Weak-bias rectification of a two-material thermal diode: limits and scaling

On the premises. Heat flows steadily in one dimension by Fourier's law, without sources or side losses, through two segments of equal cross-section. Reservoirs at Tₘ ± D/2, with 0 < D < 2Tₘ, are exchanged on reversal, so Tₘ stays fixed. With θ = T − Tₘ, segment i has length Lᵢ and conductivity kᵢ(1 + bᵢθ), taken positive between the reservoir temperatures: |bᵢ|D < 2. Forward bias makes segment 1 hot. The rectification ratio is R = q₊/q₋, the forward over the reverse flux magnitude.

On "equal length and equal conductivity". Integrating Fourier's law across a segment gives

q rᵢ = Δᵢ(1 + bᵢmᵢ), rᵢ = Lᵢ/kᵢ, (1)

where Δᵢ is the temperature drop and mᵢ the mean of θ at the two faces. Length and conductivity enter through the area-specific resistance rᵢ, so the condition can be weakened to r₁ = r₂.

On dimensions. Allow also constant resistances rⱼ at the joint and rₑ between each end and its reservoir. The seven quantities D, b₁, b₂, r₁, r₂, rⱼ, rₑ contain two independent dimensions, leaving five groups:

b₁D, b₂D, ρ = r₁/r₂, κ = rⱼ/r₁, η = rₑ/r₁.

Multiplying all resistances by one factor therefore leaves R unchanged.

On the junction temperature. Take ρ = 1 and κ = η = 0. Put the junction at θ = xD/2 and define

J = 2qr₁/D, a = (b₁ − b₂)D/8, s = (b₁ + b₂)D/8.

In forward bias, (1) becomes

J = 1 − x + (s + a)(1 − x²) = 1 + x − (s − a)(1 − x²).

The difference of these expressions gives x = s(1 − x²), and their mean gives J = 1 + a(1 − x²). The root with |x| < 1 is x = sg, where

g = 1 − x² = 2/[1 + √(1 + 4s²)].

Reversal exchanges b₁ and b₂, changing the sign of a and preserving s. The junction temperature is thus the same in both directions, and

R = (1 + ag)/(1 − ag). (2)

The larger flux flows when the segment with the algebraically larger slope is hot. Equal slopes give R = 1.

On weak bias. Since g = 1 − s² + O(s⁴),

R = 1 + 2a + 2a² + 2a(a² − s²) + O(D⁴).

To first order,

R = 1 + (b₁ − b₂)D/4. (3)

The junction shift x is of first order, but it enters the flux squared and first affects R at third order. For a ≠ 0, (2) gives 2a/(R − 1) = 1 − a + s²g, so (3) falls short of R − 1 by the signed fraction a − s²g. The quadratic term would match the linear one in size at D* = 8/|b₁ − b₂|.

On strong bias. Positive conductivity means |a| + |s| < 1/2. Hence D < D*/2, and that crossover lies outside the premises. Because 0 < g ≤ 1, equation (2) confines R to 1/3 < R < 3. For b₁ = −b₂ > 0 and δ = 1 − b₁D/2,

R = (3 − δ)/(1 + δ) ≈ 3 − 4δ

as δ → 0. With b₂ = 0 instead, the limit b₁D → 2 gives a = s = 1/4 and R → (1 + √5)/2 = 1.618.

On the other three groups. Let rₜ = r₁ + r₂ + rⱼ + 2rₑ, and let w₁, w₂, wⱼ be the fractions r₁/rₜ, r₂/rₜ, rⱼ/rₜ. At zeroth order the stack is a resistor chain, with forward values

m₁ = (w₂ + wⱼ)D/2, m₂ = −(w₁ + wⱼ)D/2.

Both change sign on reversal. By (1), each segment's resistance becomes rᵢ(1 − bᵢmᵢ) to first order, so q± = (D/rₜ)[1 ± (b₁w₁m₁ + b₂w₂m₂)] and

R − 1 = D[b₁w₁(w₂ + wⱼ) − b₂w₂(w₁ + wⱼ)]. (4)

In the following cases (4) takes the form F(b₁ − b₂)D/4. Define a crossover by F = 1/2.

Mismatch (κ = η = 0): F = 4ρ/(1 + ρ)², with its maximum of 1 at ρ = 1.
Small ρ: F ≈ 4ρ(1 − 2ρ). Large ρ: F ≈ (4/ρ)(1 − 2/ρ).
Crossovers: ρ = 3 ∓ 2√2, or 0.172 and 5.83.

Joint resistance (ρ = 1, η = 0): F = 4(1 + κ)/(2 + κ)².
Small κ: F ≈ 1 − κ²/4. Large κ: F ≈ (4/κ)(1 − 3/κ).
Crossover: κ = 2 + 2√2 = 4.83.
The term linear in κ cancels because the joint lowers each segment's weight and raises |mᵢ| by the same fraction, κ/2.

End resistances (ρ = 1, κ = 0): F = 1/(1 + η)².
Small η: F ≈ 1 − 2η. Large η: F ≈ (1 − 2/η)/η².
Crossover: η = √2 − 1 = 0.414.
Here the weights and |mᵢ| fall together.

Each ratio ρ, κ or η is varied in turn in the plot of F, with the other two held at their values in the ideal stack, ρ = 1 and κ = η = 0. On the logarithmic axis the mismatch curve is symmetric about ρ = 1 and stays above 1/2 between ρ = 0.172 and 5.83. End resistances halve the first-order rectification already at η = 0.414, whereas the joint does so only at κ = 4.83.

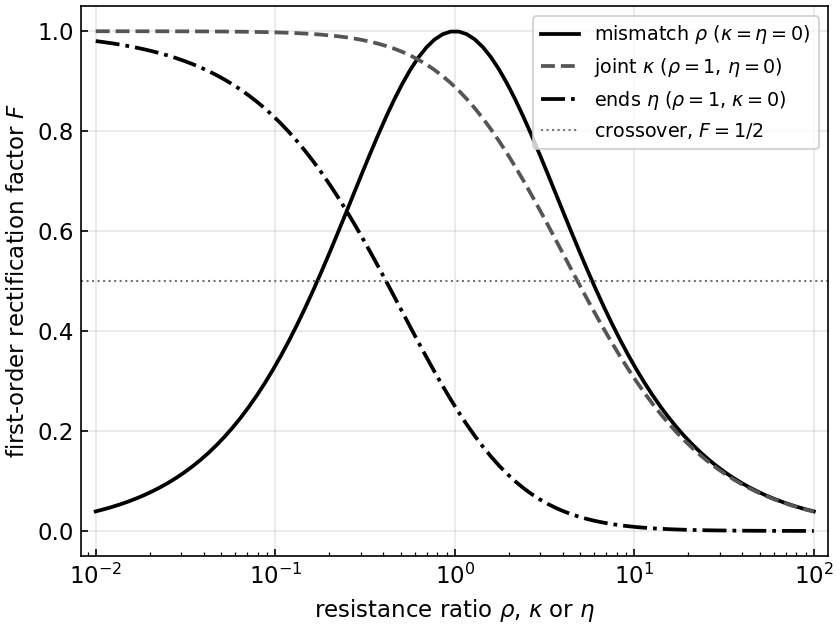

With both present and ρ = 1, F = 4(1 + κ)/(2 + κ + 2η)². At fixed η this peaks at κ = 2η, where F = 1/(1 + 2η). Some joint resistance thus recovers part of the rectification lost at the ends.

On numbers. Model a polymer bond layer (segment 1) on a quartz interposer (segment 2) at Tₘ = 300 K. The parameters are assumed, and the results are the model's: k₁ = 0.2 W/(m K), b₁ = 0.001 K⁻¹, k₂ = 10 W/(m K), b₂ = −0.003 K⁻¹ and L₂ = 0.5 mm. Matching requires L₁ = 10 μm, giving r₁ = r₂ = 50 mm² K/W. The bias scale is D* = 2000 K.

With κ = η = 0 and D = 60 K, the fluxes are q₊ = 61.8 W/cm² (polymer hot) and q₋ = 58.2 W/cm². The junction lies 0.450 K below Tₘ. Varying the bias gives:

D (K) | R from (3) | R from (2) | shortfall in R − 1
10 | 1.0100 | 1.0101 | 0.50 %
60 | 1.0600 | 1.0618 | 3.0 %
200 | 1.2000 | 1.2216 | 9.8 %

At D = 60 K the first-order value of R − 1 is 6 %. Doubling the polymer thickness lowers it to 5.33 %. In the matched stack, an assumed resistance of 10 mm² K/W lowers it to 5.95 % when placed at the joint, and to 4.17 % when placed at each end.